## Appendix A. Filter factors and the bias–variance split in analytic continuation

### A.1 Problem and result

A quantum Monte Carlo calculation supplies an imaginary-time correlation function at $N_\tau$ times, collected in a real vector $G$. The spectrum is represented by $N_\omega$ real weights at fixed frequencies. A known real $N_\tau\times N_\omega$ kernel $K$ of rank $r\ge1$ connects the two:

$$G=KA^\circ+\eta,\qquad \langle\eta\rangle=0,\qquad \langle\eta\eta^T\rangle=\sigma^2\mathbb 1. \tag{A1}$$

Here $A^\circ$ is the true spectrum, $\eta$ is the statistical error, $\sigma>0$, and angular brackets average over repetitions of the simulation. All these quantities are dimensionless, and $|\cdot|$ denotes the Euclidean norm.

The Tikhonov estimate minimises

$$Q(A)=\frac{|G-KA|^2}{\sigma^2}+\alpha|A|^2,\qquad \alpha>0, \tag{A2}$$

over all real vectors $A$. We abbreviate $\lambda=\alpha\sigma^2$. The truncated singular-value (TSVD) estimate of order $k\le r$ minimises $|G-KA|^2$ over the subspace spanned by the eigenvectors of $K^TK$ with the $k$ largest eigenvalues. Both $\alpha$ and $k$ are fixed independently of $\eta$.

For either estimate $\hat A$, write $\hat A-A^\circ$ as the sum of the fixed vector $\langle\hat A\rangle-A^\circ$ and the fluctuation $\hat A-\langle\hat A\rangle$. The fluctuation has zero mean, so the cross term drops out of the mean squared error, leaving a squared bias $\mathcal B$ and a variance $\mathcal V$:

$$\mathcal E=\langle|\hat A-A^\circ|^2\rangle=\underbrace{|\langle\hat A\rangle-A^\circ|^2}_{\mathcal B}+\underbrace{\langle|\hat A-\langle\hat A\rangle|^2\rangle}_{\mathcal V}. \tag{A3}$$

The result is expressed through the singular-value decomposition

$$K=\sum_{l=1}^{r}s_l\,u_lv_l^T,\qquad s_1\ge\dots\ge s_r>0. \tag{A4}$$

The orthonormal vectors $u_l$ and $v_l$ are completed to bases of the data space and the spectral space, with $s_l=0$ for $l>r$, and $a_l=v_l\cdot A^\circ$. Both estimates have the form

$$\hat A=\sum_{l=1}^{r}f_l\,\frac{u_l\cdot G}{s_l}\,v_l, \tag{A5}$$

with the filter factors

$$f_l^{\rm Tik}=\frac{s_l^2}{s_l^2+\alpha\sigma^2},\qquad f_l^{\rm TSVD}=\begin{cases}1,&l\le k,\\0,&l>k,\end{cases} \tag{A6}$$

and their mean squared error is

$$\mathcal E=\underbrace{\sum_{l=1}^{N_\omega}(1-f_l)^2a_l^2}_{\mathcal B}+\underbrace{\sigma^2\sum_{l=1}^{r}\frac{f_l^2}{s_l^2}}_{\mathcal V}. \tag{A7}$$

Since $f_l=0$ for $l>r$, the part of $A^\circ$ in the null space of $K$ enters the bias with full weight.

### A.2 First derivation: separation into singular modes

This route starts from (A4) and reduces the minimisation to independent scalar problems. Introduce the coordinates $x_l=v_l\cdot A$ and $g_l=u_l\cdot G$. The vector $KA$ has the component $s_lx_l$ along $u_l$ for $l\le r$ and none along the remaining $u_l$. An orthogonal change of basis preserves norms, so

$$\sigma^2Q=\sum_{l=1}^{r}\left[(g_l-s_lx_l)^2+\lambda x_l^2\right]+\lambda\sum_{l=r+1}^{N_\omega}x_l^2+\sum_{l=r+1}^{N_\tau}g_l^2. \tag{A8}$$

The last sum does not depend on $A$. The middle sum is smallest when $x_l=0$ for all $l>r$. In each term of the first sum we complete the square:

$$(g_l-s_lx_l)^2+\lambda x_l^2=(s_l^2+\lambda)\left(x_l-\frac{s_lg_l}{s_l^2+\lambda}\right)^2+\frac{\lambda g_l^2}{s_l^2+\lambda}. \tag{A9}$$

The coefficient $s_l^2+\lambda$ is positive, so the minimum is unique and lies at

$$\hat x_l=\frac{s_lg_l}{s_l^2+\lambda}=\frac{s_l^2}{s_l^2+\lambda}\,\frac{g_l}{s_l}. \tag{A10}$$

Summing $\hat x_lv_l$ gives (A5) with the Tikhonov factors. A mode with $s_l=\sqrt\lambda$ passes with weight $1/2$; modes with larger singular values pass with more weight, and those with smaller ones with less.

For the truncated estimate, put $\lambda=0$ in (A8) and impose $x_l=0$ for $l>k$. Each of the first $k$ squares is made to vanish by $\hat x_l=g_l/s_l$, and the other terms are constants. This is (A5) with the step filter of (A6).

To find the error, project (A1) on $u_l$:

$$g_l=s_la_l+\xi_l,\qquad \xi_l=u_l\cdot\eta,\qquad \langle\xi_l\rangle=0,\qquad \langle\xi_l^2\rangle=\sigma^2.$$

For any fixed set of filter factors, the error of the coefficient $\hat x_l=f_lg_l/s_l$ is then

$$\hat x_l-a_l=-(1-f_l)\,a_l+\frac{f_l}{s_l}\,\xi_l,\qquad l\le r. \tag{A11}$$

The first term is the part of the signal that the filter removes, and the second is the noise that it transmits. Squaring and averaging eliminates their product, because $\langle\xi_l\rangle=0$:

$$\langle(\hat x_l-a_l)^2\rangle=(1-f_l)^2a_l^2+\frac{\sigma^2f_l^2}{s_l^2}. \tag{A12}$$

For $l>r$ the estimate has $\hat x_l=0$ and the squared error is $a_l^2$. The $v_l$ are orthonormal, so $|\hat A-A^\circ|^2$ is the sum of the squared errors of the coefficients. Adding them gives (A7).

### A.3 Second derivation: resolvent and residues

This route does not presuppose (A4). It obtains the estimate and its error as matrix expressions, and then finds the filter factors from the poles of a resolvent.

**Minimiser.** Let $M=K^TK$. For every real $w\ne0$,

$$w^T(M+\lambda)w=|Kw|^2+\lambda|w|^2>0,$$

so $R=(M+\lambda)^{-1}$ exists. Define

$$\hat A=RK^TG. \tag{A13}$$

On expanding (A2) about this vector, the term linear in the displacement $w$ is proportional to $w^T[(M+\lambda)\hat A-K^TG]$ and vanishes. What remains is

$$\sigma^2\left[Q(\hat A+w)-Q(\hat A)\right]=w^T(M+\lambda)w,$$

which proves that (A13) is the unique minimiser.

**Bias and variance.** Insert (A1) into (A13) and use $RM=\mathbb 1-\lambda R$:

$$\hat A-A^\circ=-\lambda RA^\circ+RK^T\eta. \tag{A14}$$

For a fixed matrix $L$, the covariance in (A1) gives $\langle|L\eta|^2\rangle=\sigma^2\operatorname{tr}LL^T$. Hence

$$\mathcal B=\lambda^2A^{\circ T}R^2A^\circ,\qquad \mathcal V=\sigma^2\operatorname{tr}(RMR)=\sigma^2\operatorname{tr}(R-\lambda R^2).$$

Both follow from two scalar functions, $\varphi(\lambda)=A^{\circ T}RA^\circ$ and $D(\lambda)=\det(M+\lambda)$. With $dR/d\lambda=-R^2$ and Jacobi's formula $d\ln D/d\lambda=\operatorname{tr}R$,

$$\mathcal B=-\lambda^2\frac{d\varphi}{d\lambda},\qquad \mathcal V=\sigma^2\frac{d}{d\lambda}\left(\lambda\frac{d\ln D}{d\lambda}\right). \tag{A15}$$

**Poles.** By Cramer's rule, $W(z)=(z-M)^{-1}$ is a rational function of the complex variable $z$, and $zW\to\mathbb 1$ at infinity. Because $M$ is real and symmetric, every complex vector $w$ obeys

$$\operatorname{Im}\left[w^\dagger(z-M)w\right]=|w|^2\operatorname{Im}z.$$

The Cauchy–Schwarz inequality then gives $|(z-M)w|\ge|\operatorname{Im}z|\,|w|$, so the operator norm of $W$ is at most $1/|\operatorname{Im}z|$. This bound excludes poles off the real axis and poles of order higher than one. The partial-fraction expansion is therefore

$$W(z)=\sum_p\frac{P_p}{z-\mu_p}, \tag{A16}$$

with distinct real $\mu_p$ and real symmetric residues $P_p$.

The limit $z\to\infty$ gives $\sum_pP_p=\mathbb 1$. The residue of $(z-M)W=\mathbb 1$ at $\mu_p$ gives $MP_p=\mu_pP_p$. It follows that $W(z)P_p=P_p/(z-\mu_p)$, whose residue at $\mu_q$ is $P_qP_p=\delta_{qp}P_p$. The $P_p$ are thus orthogonal projectors on the eigenspaces of $M$, of dimensions $m_p=\operatorname{tr}P_p$. The eigenvalues satisfy $\mu_p\ge0$, since $w^TMw=|Kw|^2$.

Now $R=-W(-\lambda)=\sum_pP_p/(\mu_p+\lambda)$. Substitution in (A13) and (A15) yields

$$\hat A=\sum_p\frac{P_pK^TG}{\mu_p+\lambda},\qquad \mathcal B=\sum_p\frac{\lambda^2|P_pA^\circ|^2}{(\mu_p+\lambda)^2},\qquad \mathcal V=\sigma^2\sum_p\frac{m_p\mu_p}{(\mu_p+\lambda)^2}. \tag{A17}$$

**Truncation.** Suppose that the $k$ largest eigenvalues, counted with multiplicity, are separated from the rest. Let $\Gamma$ be a counterclockwise contour that encloses them and leaves the other eigenvalues and the origin outside. The residue theorem gives

$$\Pi=\oint_\Gamma\frac{dz}{2\pi i}\,W(z)=\sum_{p\in\Gamma}P_p,\qquad X=\oint_\Gamma\frac{dz}{2\pi i}\,\frac{W(z)}{z}=\sum_{p\in\Gamma}\frac{P_p}{\mu_p}, \tag{A18}$$

where $p\in\Gamma$ labels the enclosed poles. These matrices obey $XM=MX=\Pi$ and $XMX=X$.

The vector $\hat A=XK^TG$ lies in the range of $\Pi$ and satisfies $\Pi(M\hat A-K^TG)=0$, the stationarity condition of the least-squares fit restricted to that range. As $M$ is positive definite there, $\hat A$ is the unique TSVD estimate. Its error is $-(\mathbb 1-\Pi)A^\circ+XK^T\eta$, so

$$\mathcal B=\sum_{p\notin\Gamma}|P_pA^\circ|^2,\qquad \mathcal V=\sigma^2\operatorname{tr}X=\sigma^2\sum_{p\in\Gamma}\frac{m_p}{\mu_p}. \tag{A19}$$

**Identification of the factors.** Choose an orthonormal basis $v_l$ in the range of each $P_p$ and set $s_l=\sqrt{\mu_p}$. For $s_l>0$ define $u_l=Kv_l/s_l$. These vectors are orthonormal, because $u_l\cdot u_j=v_l^TMv_j/(s_ls_j)=\delta_{lj}$. For $s_l=0$ one has $|Kv_l|^2=0$. The decomposition (A4) has thereby been constructed.

Moreover, $v_l\cdot K^TG$ equals $s_l\,u_l\cdot G$ for $l\le r$ and vanishes otherwise, and $|P_pA^\circ|^2$ is the sum of $a_l^2$ over the eigenspace. With $f_l=\mu_p/(\mu_p+\lambda)$, the three expressions (A17) become (A5) and the two terms of (A7). With $f_l=1$ inside $\Gamma$ and $f_l=0$ outside, $XK^TG$ and (A19) do the same for truncation.

### A.4 Weak regularisation and the choice of filter

As $\alpha\to0$, every Tikhonov factor with $l\le r$ tends to one, and

$$\mathcal E\to\sum_{l>r}a_l^2+\sigma^2\sum_{l=1}^{r}\frac1{s_l^2}\ \ge\ \frac{\sigma^2}{s_r^2}. \tag{A20}$$

This limit is finite for a fixed matrix. For a family of kernels with $s_l\le s_0e^{-\gamma l}$, where $s_0$ and $\gamma$ are positive constants, it is at least $\sigma^2e^{2\gamma r}/s_0^2$ and diverges exponentially with the rank. At fixed $\alpha>0$, by contrast, the inequality $(s_l^2+\lambda)^2\ge4\lambda s_l^2$ bounds each variance term by $1/(4\alpha)$. Together with $0\le f_l\le1$ this gives

$$\mathcal E\le|A^\circ|^2+\frac{r}{4\alpha}, \tag{A21}$$

however small the singular values are.

Differentiating (A7) with the Tikhonov factors at fixed $\sigma$ gives

$$\frac{d\mathcal E}{d\lambda}=2\sum_{l=1}^{r}\frac{s_l^2(\lambda a_l^2-\sigma^2)}{(s_l^2+\lambda)^3},\qquad \frac{d^2\mathcal E}{d\lambda^2}=2\sum_{l=1}^{r}\frac{s_l^2(s_l^2a_l^2+3\sigma^2-2\lambda a_l^2)}{(s_l^2+\lambda)^4}. \tag{A22}$$

The slope is negative at $\lambda=0$, so a sufficiently small positive $\alpha$ improves on the unregularised fit for any spectrum. If $a_l\ne0$ for all $l\le r$, the $l$th term of the slope changes sign from negative to positive at $\alpha=1/a_l^2$. The best $\alpha$ then lies between the smallest and the largest of these values.

For truncation, (A12) shows that retaining mode $l$ replaces the error $a_l^2$ by $\sigma^2/s_l^2$. Retaining it lowers the error if $s_l|a_l|>\sigma$ and raises it if $s_l|a_l|<\sigma$.

### A.5 Two times and two frequencies: the Hubbard dimer

**Spectrum.** Model H₂ by one orbital on each atom, with hopping $t>0$ and on-site repulsion $U>0$:

$$H=-t\sum_{\nu=\uparrow,\downarrow}\left(c_{1\nu}^\dagger c_{2\nu}+c_{2\nu}^\dagger c_{1\nu}\right)+U\sum_{i=1}^{2}n_{i\uparrow}n_{i\downarrow}.$$

The bonding and antibonding orbitals $c_\pm=(c_1\pm c_2)/\sqrt2$ have energies $\mp t$. The two configurations with both electrons in the same one of these orbitals have diagonal energies $U/2\mp2t$ and are coupled by $U/2$. The lower eigenvalue of this block is $E_0=(U-\Omega)/2$, with $\Omega=\sqrt{U^2+16t^2}$. The other four two-electron states lie at $0$ and $U$, so $E_0<0$ belongs to the two-electron ground state $|0\rangle$. In it the bonding and antibonding pairs have probabilities $(1\pm4t/\Omega)/2$.

At zero temperature, with $\hbar=1$ and energies measured from the chemical potential $U/2$, define for $\tau\ge0$

$$G(\tau)=\langle0|c_{1\uparrow}\,e^{-\tau(H-E_0-U/2)}\,c_{1\uparrow}^\dagger|0\rangle=\sum_{j=1}^{2}A_j^\circ e^{-\tau\omega_j}.$$

The added electron enters the empty orbital, with a squared amplitude of $1/2$. From the bonding pair it produces the three-electron eigenstate of energy $U-t$, and from the antibonding pair that of energy $U+t$. Therefore

$$\omega_{1,2}=\frac\Omega2\mp t,\qquad A_{1,2}^\circ=\frac14\left(1\pm\frac{4t}{\Omega}\right). \tag{A23}$$

**Kernel.** Take the frequencies as known and sample $G$ at $0\le\tau_1<\tau_2$, so that $K_{ij}=e^{-\tau_i\omega_j}$. With $\Delta\tau=\tau_2-\tau_1$ and $\Delta\omega=\omega_2-\omega_1=2t$, the invariants are

$$T=\operatorname{tr}M=\sum_{i,j}K_{ij}^2,\qquad d=|\det K|=e^{-\tau_1\omega_2-\tau_2\omega_1}\left(1-e^{-\Delta\tau\Delta\omega}\right).$$

The first route requires the singular values and right singular vectors:

$$s_{1,2}^2=\frac{T\pm\sqrt{T^2-4d^2}}{2},\qquad v_1=(\cos\theta,\sin\theta)^T,\qquad v_2=(-\sin\theta,\cos\theta)^T,$$

where $\tan2\theta=2M_{12}/(M_{11}-M_{22})$ and $0<\theta<\pi/4$. The second route requires $D=\lambda^2+T\lambda+d^2$ and $R=(T+\lambda-M)/D$, from which (A15) gives

$$\mathcal B=\frac{\lambda^2\,|(T+\lambda-M)A^\circ|^2}{D^2},\qquad \mathcal V=\sigma^2\,\frac{T\lambda^2+4d^2\lambda+Td^2}{D^2}. \tag{A24}$$

Since $s_1s_2=d$, and the operator norm $s_1$ is at least $K_{11}$,

$$s_2\le e^{-\tau_1\Delta\omega-\tau_2\omega_1}\left(1-e^{-\Delta\tau\Delta\omega}\right). \tag{A25}$$

The unregularised variance thus exceeds $\sigma^2e^{2\tau_2\omega_1}$, with $\omega_1>0$. At fixed $\sigma$ it diverges when $\tau_2\to\infty$ and when $\Delta\tau\to0$, whereas the Tikhonov error stays below the bound (A21).

**Numbers.** Assume the model parameters $t$ = 2 eV and $U$ = 6 eV; the values that follow belong to this model. The poles lie at 3 eV and 7 eV, with weights 0.450 and 0.0500. For $\tau_1$ = 0.25 eV⁻¹ and $\tau_2$ = 0.5 eV⁻¹, the singular values are $s_1$ = 0.550 and $s_2$ = 0.0446. The spectrum has the components $a_1$ = 0.443 and $a_2$ = −0.0927, so the threshold for retaining the second mode is $s_2|a_2|$ = 0.00413.

Take two assumed noise levels, $\sigma$ = 0.01 and $\sigma$ = 0.001, one on each side of this threshold. At both levels $\sigma^2/a_2^2<s_1^2/2$, which makes both terms of the second derivative in (A22) positive for $1/a_1^2\le\alpha\le1/a_2^2$. The slope therefore has a single zero in that interval, and this zero is the optimal $\alpha$ in the table.

| $\sigma$ | Estimate | $f_1$ | $f_2$ | $\mathcal B$ | $\mathcal V$ | $\mathcal E$ |
|---|---|---|---|---|---|---|
| 0.01 | unregularised | 1 | 1 | 0 | 0.0506 | 0.0506 |
| 0.01 | TSVD, $k=1$ | 1 | 0 | 0.00859 | 3.31 × 10⁻⁴ | 0.00892 |
| 0.01 | Tikhonov, $\alpha$ = 98.6 | 0.9684 | 0.1678 | 0.00614 | 0.00173 | 0.00787 |
| 0.001 | unregularised | 1 | 1 | 0 | 5.06 × 10⁻⁴ | 5.06 × 10⁻⁴ |
| 0.001 | TSVD, $k=1$ | 1 | 0 | 0.00859 | 3.31 × 10⁻⁶ | 0.00859 |
| 0.001 | Tikhonov, $\alpha$ = 116 | 0.9996 | 0.9448 | 2.62 × 10⁻⁵ | 4.52 × 10⁻⁴ | 4.78 × 10⁻⁴ |

The entries follow from (A7), and (A24) gives the same Tikhonov values without singular vectors. At the higher noise level, truncation lowers the error of the unregularised fit by a factor of 5.7. At the lower level it raises the error by a factor of 17. At both levels the optimal Tikhonov filter has the smallest error of the three estimates.

How closely must $\alpha$ be tuned to keep this advantage? The figure shows the Tikhonov error (A7) of the dimer and its two parts against $\alpha$ at $\sigma$ = 0.01: the variance falls and the squared bias rises, and their sum has its minimum of 0.00787 at $\alpha$ = 98.6. The error stays below that of the unregularised fit over a wide range of $\alpha$, but below that of truncation only in a narrow window around the optimum.

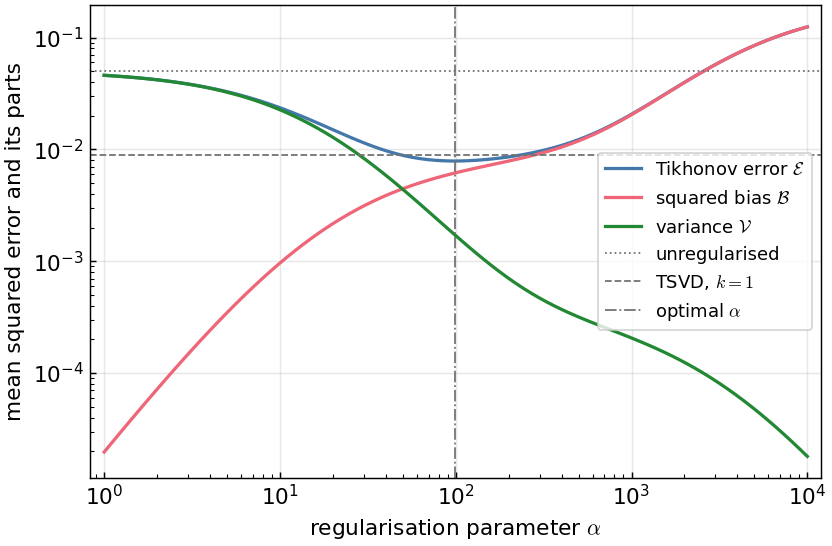

### A.6 What each route assumes

**Both routes** use the linear model (A1) with a known, finite kernel. They minimise without positivity or normalisation constraints and hold $\alpha$ or $k$ independent of the noise. These premises make $\hat A$ a fixed linear function of $G$, which allows the averages in (A12) and (A14) to be taken. The optimal $\alpha$ of Section A.5 meets this condition, since it is computed from $K$, $A^\circ$ and $\sigma$.

The noise enters through its first two moments, and neither route requires a Gaussian distribution. If its covariance is a known positive-definite matrix $C$, multiplying $G$ and $K$ by $\sigma C^{-1/2}$ restores (A1). The results then hold with the singular values and vectors of the transformed kernel.

**The first route** takes the existence of the singular-value decomposition as given. It needs the misfit and the penalty to be diagonal in the same coordinates, which the Euclidean norms in (A2) ensure. Its error calculation uses $\langle\xi_l^2\rangle=\sigma^2$ and makes no use of correlations between different $\xi_l$. It places no condition on the form of the $f_l$, so it proves (A7) for any fixed filter. This includes a truncation inside a group of equal singular values, where the estimate depends on the basis chosen within the group.

**The second route** takes Cramer's rule, Jacobi's formula, partial fractions and the residue theorem as given. Up to (A15) it needs $M+\lambda$ to be symmetric and positive definite, and it involves no eigenvectors. The symmetry of $M$ also makes the poles real and simple, so that the singular-value decomposition emerges as a consequence. Its weights are functions of the eigenvalue and are therefore equal within a degenerate group. For a truncation with $k<N_\omega$ it requires the gap $s_k>s_{k+1}$, through which $\Gamma$ passes. The two routes thus give the same estimate and the same error for every $\alpha>0$ and for every truncation that does not split a degenerate group.